# Equivalence of the atomic and molecular virial pressure

## Definitions

$N$ molecules move by Newton's equations in a periodic cell of fixed volume $V$, without external fields. Atom $a$ of molecule $i$ has mass $m_{ia}$ and position $\mathbf r_{ia}$. Each molecule is kept whole across the cell boundary. It has mass $M_i$, centre of mass $\mathbf R_i$ and internal coordinates

$$\mathbf d_{ia}=\mathbf r_{ia}-\mathbf R_i,\qquad \sum_a m_{ia}\mathbf d_{ia}=0 .$$

Two kinds of force act.

- The intermolecular force $\mathbf f_{ia,jb}$ of atom $jb$ on atom $ia$ derives from a pair potential. It lies along $\mathbf r_{ia,jb}=\mathbf r_{ia}-\mathbf r_{jb}$ and obeys Newton's third law. The sum of these forces on atom $ia$ is $\mathbf f_{ia}$, and the force of molecule $j$ on molecule $i$ is $\mathbf F_{ij}=\sum_{a,b}\mathbf f_{ia,jb}$.
- The intramolecular forces $\mathbf g_{ia}$, conservative forces and rigid constraints, add up to zero force and zero torque within each molecule.

The dyadic product is $(\mathbf a\otimes\mathbf b)_{\alpha\beta}=a_\alpha b_\beta$, with position first and force second in every virial. The atomic and molecular pressure tensors are

$$V\mathsf P^{\rm A}=\sum_{i,a}m_{ia}\dot{\mathbf r}_{ia}\otimes\dot{\mathbf r}_{ia}+\sum_{(ij)}\sum_{a,b}\mathbf r_{ia,jb}\otimes\mathbf f_{ia,jb}+\sum_{i,a}\mathbf d_{ia}\otimes\mathbf g_{ia},$$

$$V\mathsf P^{\rm M}=\sum_i M_i\dot{\mathbf R}_i\otimes\dot{\mathbf R}_i+\sum_{(ij)}\mathbf R_{ij}\otimes\mathbf F_{ij},$$

where $\mathbf R_{ij}=\mathbf R_i-\mathbf R_j$. The sum $(ij)$ runs once over each interacting pair of molecules. A periodic image counts as a separate partner, and the same image is used in $\mathbf R_{ij}$ and $\mathbf r_{ia,jb}$. The scalar pressures are $p=\tfrac13\operatorname{tr}\mathsf P$, and $\operatorname{sym}\mathsf P=\tfrac12(\mathsf P+\mathsf P^{\mathsf T})$. All averages used below are assumed to exist.

## Statement

Define the second moment of the internal mass distribution and the total intermolecular torque about the molecular centres,

$$\mathsf Q=\sum_{i,a}m_{ia}\mathbf d_{ia}\otimes\mathbf d_{ia},\qquad \boldsymbol\tau=\sum_{i,a}\mathbf d_{ia}\times\mathbf f_{ia}.$$

The atomic tensor is symmetric, and at every instant

$$V\left(\mathsf P^{\rm A}-\operatorname{sym}\mathsf P^{\rm M}\right)=\frac12\frac{d^2\mathsf Q}{dt^2},\tag{1}$$

$$V\left(P^{\rm M}_{\alpha\beta}-P^{\rm M}_{\beta\alpha}\right)=-\sum_\gamma\epsilon_{\alpha\beta\gamma}\tau_\gamma ,\tag{2}$$

with $\epsilon_{\alpha\beta\gamma}$ the Levi-Civita symbol. In a stationary ensemble

$$\langle\mathsf P^{\rm A}\rangle=\langle\mathsf P^{\rm M}\rangle .\tag{3}$$

The two tensors give the same shear viscosity, but their fluctuations differ in general. For rigid molecules $p^{\rm A}=p^{\rm M}$ at every instant, and the difference lies in the traceless part.

## Problem 1. The difference is a time derivative

Show that

$$V\left(\mathsf P^{\rm A}-\mathsf P^{\rm M}\right)=\frac{d\mathsf A}{dt},\qquad \mathsf A=\sum_{i,a}m_{ia}\mathbf d_{ia}\otimes\dot{\mathbf d}_{ia}.\tag{4}$$

**Solution.** Insert $\dot{\mathbf r}_{ia}=\dot{\mathbf R}_i+\dot{\mathbf d}_{ia}$ into the kinetic term. The cross terms contain $\sum_a m_{ia}\dot{\mathbf d}_{ia}=0$, so the atomic kinetic term exceeds the molecular one by $\sum m_{ia}\dot{\mathbf d}_{ia}\otimes\dot{\mathbf d}_{ia}$.

In the intermolecular virial write $\mathbf r_{ia,jb}=\mathbf R_{ij}+\mathbf d_{ia}-\mathbf d_{jb}$. The first term gives the molecular virial. By the third law, $-\mathbf d_{jb}\otimes\mathbf f_{ia,jb}=\mathbf d_{jb}\otimes\mathbf f_{jb,ia}$, so each internal coordinate multiplies the force on its own atom:

$$\sum_{(ij)}\sum_{a,b}\mathbf r_{ia,jb}\otimes\mathbf f_{ia,jb}=\sum_{(ij)}\mathbf R_{ij}\otimes\mathbf F_{ij}+\sum_{i,a}\mathbf d_{ia}\otimes\mathbf f_{ia}.$$

Adding the intramolecular virial gives

$$V\left(\mathsf P^{\rm A}-\mathsf P^{\rm M}\right)=\sum_{i,a}\left[m_{ia}\dot{\mathbf d}_{ia}\otimes\dot{\mathbf d}_{ia}+\mathbf d_{ia}\otimes(\mathbf f_{ia}+\mathbf g_{ia})\right].\tag{5}$$

Newton's equation reads $\mathbf f_{ia}+\mathbf g_{ia}=m_{ia}(\ddot{\mathbf R}_i+\ddot{\mathbf d}_{ia})$. The term with $\ddot{\mathbf R}_i$ drops out because $\sum_a m_{ia}\mathbf d_{ia}=0$. What remains is $\sum m_{ia}(\dot{\mathbf d}_{ia}\otimes\dot{\mathbf d}_{ia}+\mathbf d_{ia}\otimes\ddot{\mathbf d}_{ia})$, which is $d\mathsf A/dt$.

## Problem 2. Symmetric part, antisymmetric part and trace

Prove (1) and (2), and show that rigid molecules have $p^{\rm A}=p^{\rm M}$.

**Solution.** Each of the three terms of $\mathsf P^{\rm A}$ is symmetric: the kinetic term by its form, the pair term because the forces are central, and the intramolecular term because $\sum_a\mathbf d_{ia}\times\mathbf g_{ia}=0$. Since $\dot{\mathsf Q}=\mathsf A+\mathsf A^{\mathsf T}$, the symmetric part of (4) is (1).

Now subtract from (5) its transpose. The symmetric terms cancel and leave

$$-V\left(P^{\rm M}_{\alpha\beta}-P^{\rm M}_{\beta\alpha}\right)=\sum_{i,a}\left(d_{ia,\alpha}f_{ia,\beta}-d_{ia,\beta}f_{ia,\alpha}\right)=\sum_\gamma\epsilon_{\alpha\beta\gamma}\tau_\gamma ,$$

which is (2). One third of the trace of (1) is

$$V\left(p^{\rm A}-p^{\rm M}\right)=\frac16\frac{d^2}{dt^2}\sum_{i,a}m_{ia}|\mathbf d_{ia}|^2 .$$

In a rigid molecule every $|\mathbf d_{ia}|$ is constant, so the right side vanishes.

## Problem 3. Averages and viscosity

(a) Prove (3).

(b) Let $\Pi^{\rm A}=VP^{\rm A}_{xy}$ and $\Pi^{\rm M}=V(\operatorname{sym}\mathsf P^{\rm M})_{xy}$. Both contain the constant term $\Pi_0=J_xJ_y/\sum_iM_i$, where $\mathbf J=\sum_iM_i\dot{\mathbf R}_i$ is the conserved total momentum. For canonical initial conditions at temperature $T$, define for each of them

$$\eta(t)=\frac{1}{2Vk_BT\,t}\left\langle\left(\int_0^t(\Pi-\Pi_0)\,dt'\right)^2\right\rangle .$$

The limit $t\to\infty$ is the Einstein–Helfand expression for the shear viscosity. Show that if one limit exists, the other exists and equals it.

**Solution.** (a) $\mathsf A$ contains internal coordinates and their velocities, which do not change when a molecule is shifted by a lattice vector. It is therefore a single-valued function on the phase space of the periodic system. In a stationary ensemble $\langle\mathsf A\rangle$ is constant, so the average of (4) gives (3). The mean molecular tensor is then symmetric, and (2) gives $\langle\boldsymbol\tau\rangle=0$.

(b) The term $\Pi_0$ is common to both forms, so by (1) the two time integrals differ by $\tfrac12[\dot Q_{xy}(t)-\dot Q_{xy}(0)]$. By stationarity and the triangle inequality for root-mean-square values, this difference has a root-mean-square value of at most $\langle\dot Q_{xy}^2\rangle^{1/2}$. A second use of the triangle inequality gives

$$\left|\sqrt{\eta^{\rm A}(t)}-\sqrt{\eta^{\rm M}(t)}\right|\le\sqrt{\frac{\langle\dot Q_{xy}^2\rangle}{2Vk_BT\,t}} .\tag{6}$$

The right side tends to zero as $t\to\infty$.

## Problem 4. The rigid dumbbell

Two atoms of mass $m$ sit at $\mathbf d_\pm=\pm\tfrac12\ell\,\mathbf e$, where $\ell$ is a fixed bond length and $\mathbf e$ a unit vector. Find the constraint virial and the difference of the two tensors.

**Solution.** Put $I=\tfrac12m\ell^2$, $\omega=|\dot{\mathbf e}|$ and $\mathbf h=\tfrac12\ell(\mathbf f_+-\mathbf f_-)$. The torque on the molecule is $\mathbf e\times\mathbf h$. The constraint forces are $\mathbf g_\pm=\mp\lambda\mathbf e$, with $\lambda$ the bond tension. Subtracting the two atomic equations of motion and multiplying by $\ell/2$ gives

$$I\ddot{\mathbf e}=\mathbf h-\lambda\ell\,\mathbf e .$$

Differentiating $\mathbf e\cdot\mathbf e=1$ twice gives $\mathbf e\cdot\ddot{\mathbf e}=-\omega^2$. Hence $\lambda\ell=I\omega^2+\mathbf e\cdot\mathbf h$, and the constraint virial is

$$\sum_\pm\mathbf d_\pm\otimes\mathbf g_\pm=-\left(I\omega^2+\mathbf e\cdot\mathbf h\right)\mathbf e\otimes\mathbf e .\tag{7}$$

The other two terms of (5) are $I\dot{\mathbf e}\otimes\dot{\mathbf e}$ and $\mathbf e\otimes\mathbf h$. With $\mathbf h_\perp=\mathbf h-(\mathbf e\cdot\mathbf h)\mathbf e$,

$$V\left(\mathsf P^{\rm A}-\mathsf P^{\rm M}\right)=\sum_i\left[I\dot{\mathbf e}\otimes\dot{\mathbf e}-I\omega^2\,\mathbf e\otimes\mathbf e+\mathbf e\otimes\mathbf h_\perp\right]_i .\tag{8}$$

Each bracket is traceless, as Problem 2 requires.

## Problem 5. Fluctuations of the shear component

Take $N$ identical dumbbells in the canonical ensemble, with number density $\rho=N/V$ and an isotropic distribution of each molecular axis. Define the *velocity variance* of a quantity as its variance over velocities at fixed configuration, averaged over configurations.

(a) Find the velocity variances of $\Pi^{\rm M}$, $\Pi^{\rm A}$ and $D=\Pi^{\rm A}-\Pi^{\rm M}$.

(b) Find the total variances of $\Pi^{\rm M}$ and $\Pi^{\rm A}$ without intermolecular forces.

(c) Evaluate the bound (6).

**Solution.** (a) At fixed configuration the velocities are independent Gaussian variables of zero mean. Each component of $\dot{\mathbf R}$ has variance $k_BT/M$, with $M=2m$. Each of the two components of $\dot{\mathbf e}$ perpendicular to $\mathbf e$ has variance $k_BT/I$. The velocity-dependent part of $\Pi^{\rm M}$ is $\sum_i M\dot R_{i,x}\dot R_{i,y}$, with variance $N(k_BT)^2$.

Write $\dot{\mathbf e}=\omega\mathbf u$, with $\mathbf u$ a unit vector. By (8), each molecule contributes to $D$ the velocity-dependent term

$$X=I\omega^2(u_xu_y-e_xe_y).$$

The rotational energy $\tfrac12I\omega^2$ is independent of $\mathbf u$ and exponentially distributed with mean $k_BT$. Thus $\langle I\omega^2\rangle=2k_BT$ and $\langle(I\omega^2)^2\rangle=8(k_BT)^2$. At fixed $\mathbf e$ the mean of $\mathbf u\otimes\mathbf u$ is $\tfrac12(\mathsf 1-\mathbf e\otimes\mathbf e)$, so the mean of $X$ is $\bar X=-3k_BT\,e_xe_y$.

Both unit vectors are isotropically distributed, which gives $\langle e_x^2e_y^2\rangle=\langle u_x^2u_y^2\rangle=\tfrac1{15}$ and $\langle u_xu_ye_xe_y\rangle=-\tfrac12\langle e_x^2e_y^2\rangle=-\tfrac1{30}$. Therefore

$$\langle X^2\rangle=\tfrac85(k_BT)^2,\qquad\langle\bar X^2\rangle=\tfrac35(k_BT)^2 .$$

The difference, $(k_BT)^2$, is the velocity variance of $X$. Variances of independent terms add, so for any intermolecular potential that meets the premises

$$\operatorname{var}_v\Pi^{\rm M}=\operatorname{var}_vD=N(k_BT)^2,\qquad\operatorname{var}_v\Pi^{\rm A}=2N(k_BT)^2 .\tag{9}$$

The total variance is the velocity variance plus the variance of the mean at fixed configuration. Since $\langle D\rangle=0$ by (3),

$$\langle D^2\rangle\ge N(k_BT)^2 .\tag{10}$$

(b) Without intermolecular forces $D=\sum_iX_i$. Its terms have zero mean and are independent of each other and of the translational velocities. The total variances are $N(k_BT)^2$ for $\Pi^{\rm M}$ and $(1+\tfrac85)N(k_BT)^2=\tfrac{13}5N(k_BT)^2$ for $\Pi^{\rm A}$. Equal means thus go with unequal variances.

(c) Here $\dot Q_{xy}=I\sum_i(e_x\dot e_y+e_y\dot e_x)_i$. Cross terms between molecules vanish in the velocity average, and

$$\langle\dot Q_{xy}^2\rangle=NIk_BT\,\langle e_x^2+e_y^2-4e_x^2e_y^2\rangle=\tfrac25NIk_BT .$$

The bound becomes

$$\left|\sqrt{\eta^{\rm A}(t)}-\sqrt{\eta^{\rm M}(t)}\right|\le\sqrt{\frac{\rho I}{5t}} .\tag{11}$$

## Problem 6. A two-centre Lennard-Jones model of liquid Br₂

Model Br₂ as a rigid dumbbell with atomic mass $m$ = 79.9 amu. Sites on different molecules interact through

$$\phi(r)=4\varepsilon\left[(\sigma/r)^{12}-(\sigma/r)^6\right],$$

switched off smoothly beyond the separations that occur in part (a). The assumed model parameters are $\sigma$ = 0.35 nm, $\varepsilon/k_B$ = 260 K and $\ell$ = 0.23 nm. The temperature is 300 K. All results below are those of this model.

(a) Take two molecules on their own, with centres at rest and molecule 2 displaced from molecule 1 by 0.44 nm along $+x$. Their axes lie in the $xy$ plane at angles $\theta_1$ = 60° and $\theta_2$ = 100°, counted anticlockwise from the $x$ axis. Each rotates in that plane with $I\omega^2=2k_BT$. Verify (1) and (2).

(b) For 500 molecules in an assumed isotropic liquid state with $\rho$ = 12 nm⁻³, show how the contributions to the mean scalar pressure balance, and find the size of the shear fluctuations.

(c) Assume $\eta^{\rm M}(t)$ = 0.001 Pa s at $t$ = 100 ps. How far can $\eta^{\rm A}(t)$ differ from it?

**Solution.** (a) Each of the four site pairs carries the force

$$\mathbf f=\frac{24\varepsilon}{r^2}\left[2(\sigma/r)^{12}-(\sigma/r)^6\right]\mathbf r ,$$

where $\mathbf r$ points to the atom acted on from its partner. The torques $(\mathbf e\times\mathbf h)_z$ are $\tau_1$ = 3.038 $\varepsilon$ and $\tau_2$ = -4.328 $\varepsilon$. The definitions and (7) give, in units of $\varepsilon$:

| Term | $xx$ | $yy$ | $xy$ | $yx$ |
|---|---|---|---|---|
| Atomic kinetic term | 3.969 | 0.647 | -0.605 | -0.605 |
| Site–site virial | 6.233 | -0.914 | 1.038 | 1.038 |
| Constraint virial | 0.009 | -0.999 | 0.276 | 0.276 |
| Sum, $V\mathsf P^{\rm A}$ | 10.211 | -1.267 | 0.710 | 0.710 |
| $V\mathsf P^{\rm M}$ | 8.944 | 0 | 1.290 | 0 |

Both tensors have the trace 8.944 $\varepsilon$. The left side of (1) has the $xx$ component 1.267 $\varepsilon$ and the $xy$ component 0.065 $\varepsilon$.

For the right side use $Q_{xx}=I\sum_i\cos^2\theta_i$, $Q_{xy}=\tfrac12I\sum_i\sin2\theta_i$ and $I\ddot\theta_i=\tau_i$:

$$\tfrac12\ddot Q_{xx}=-\tfrac12\ddot Q_{yy}=-\sum_i\left(I\omega^2\cos2\theta_i+\tfrac12\tau_i\sin2\theta_i\right),$$

$$\tfrac12\ddot Q_{xy}=\sum_i\left(-I\omega^2\sin2\theta_i+\tfrac12\tau_i\cos2\theta_i\right).$$

These are 1.267 $\varepsilon$ and 0.065 $\varepsilon$, in agreement with (1). The antisymmetric difference $V(P^{\rm M}_{xy}-P^{\rm M}_{yx})$ is 1.290 $\varepsilon$, and the total torque $\tau_1+\tau_2$ is -1.290 $\varepsilon$, in agreement with (2).

The angle $\theta_2$ is varied in the figure, which shows the shear components $\Pi^{\rm A}$ and $\Pi^{\rm M}$ of the pair at fixed $\theta_1$ = 60°, centre separation 0.44 nm and $I\omega^2=2k_BT$. The two nearly agree at the tabulated angle of 100°, but not in general. Their difference coincides with the curve of $\tfrac12\ddot Q_{xy}$ at every angle, as (1) requires.

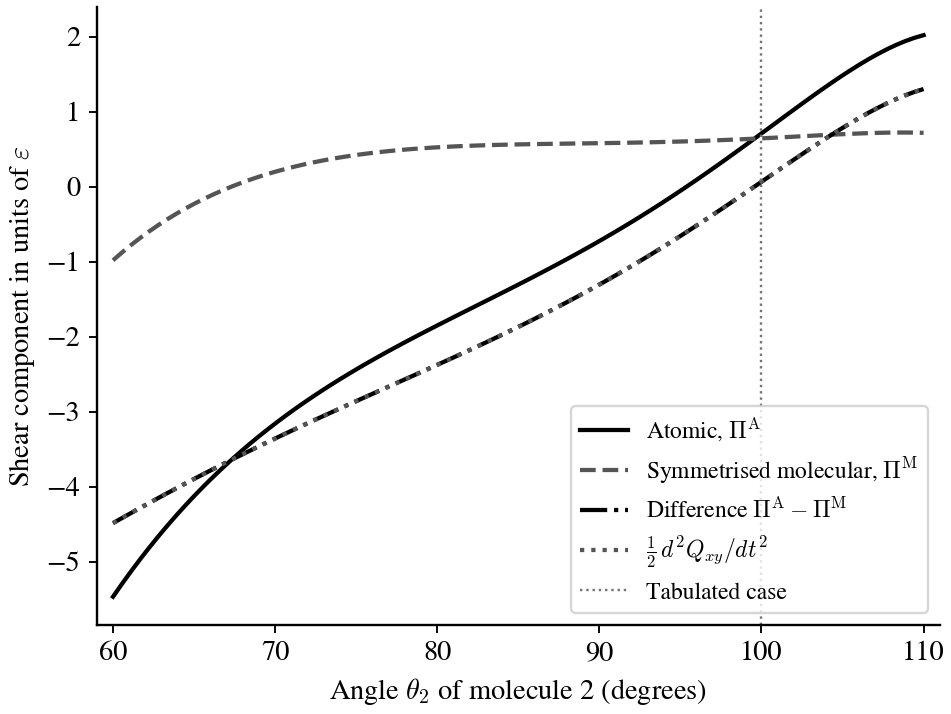

(b) The mean kinetic pressure is $\rho k_BT$ = 49.7 MPa in the molecular form. The atomic form includes two rotational degrees of freedom per molecule and has $\tfrac53\rho k_BT$ = 82.8 MPa. By Problem 1, the site–site virial pressure exceeds the molecular virial pressure by $\tfrac13\rho\langle\mathbf e\cdot\mathbf h\rangle$. By (7), the constraints contribute

$$-\tfrac23\rho k_BT-\tfrac13\rho\langle\mathbf e\cdot\mathbf h\rangle .$$

The first term removes the kinetic excess of 33.1 MPa, and the second removes the virial excess.

The cell volume is 41.7 nm³. By (9), the square root of the velocity variance of the shear pressure is $\sqrt N k_BT/V$ = 2.22 MPa in the symmetrised molecular form and $\sqrt{2N}k_BT/V$ = 3.14 MPa in the atomic form. By (10), the two shear pressures differ by at least 2.22 MPa in root-mean-square value, while the scalar pressures coincide at every instant.

(c) The moment of inertia is $I$ = 3.51 × 10⁻⁴⁵ kg m². Put $s=[\rho I/(5t\,\eta^{\rm M})]^{1/2}$, which is 0.00918. By (11), $\sqrt{\eta^{\rm A}/\eta^{\rm M}}$ lies between $1-s$ and $1+s$, so

$$\left|\frac{\eta^{\rm A}(t)}{\eta^{\rm M}(t)}-1\right|\le2s+s^2 .$$

At 100 ps the atomic and molecular viscosity expressions of the model differ by at most 1.84 %.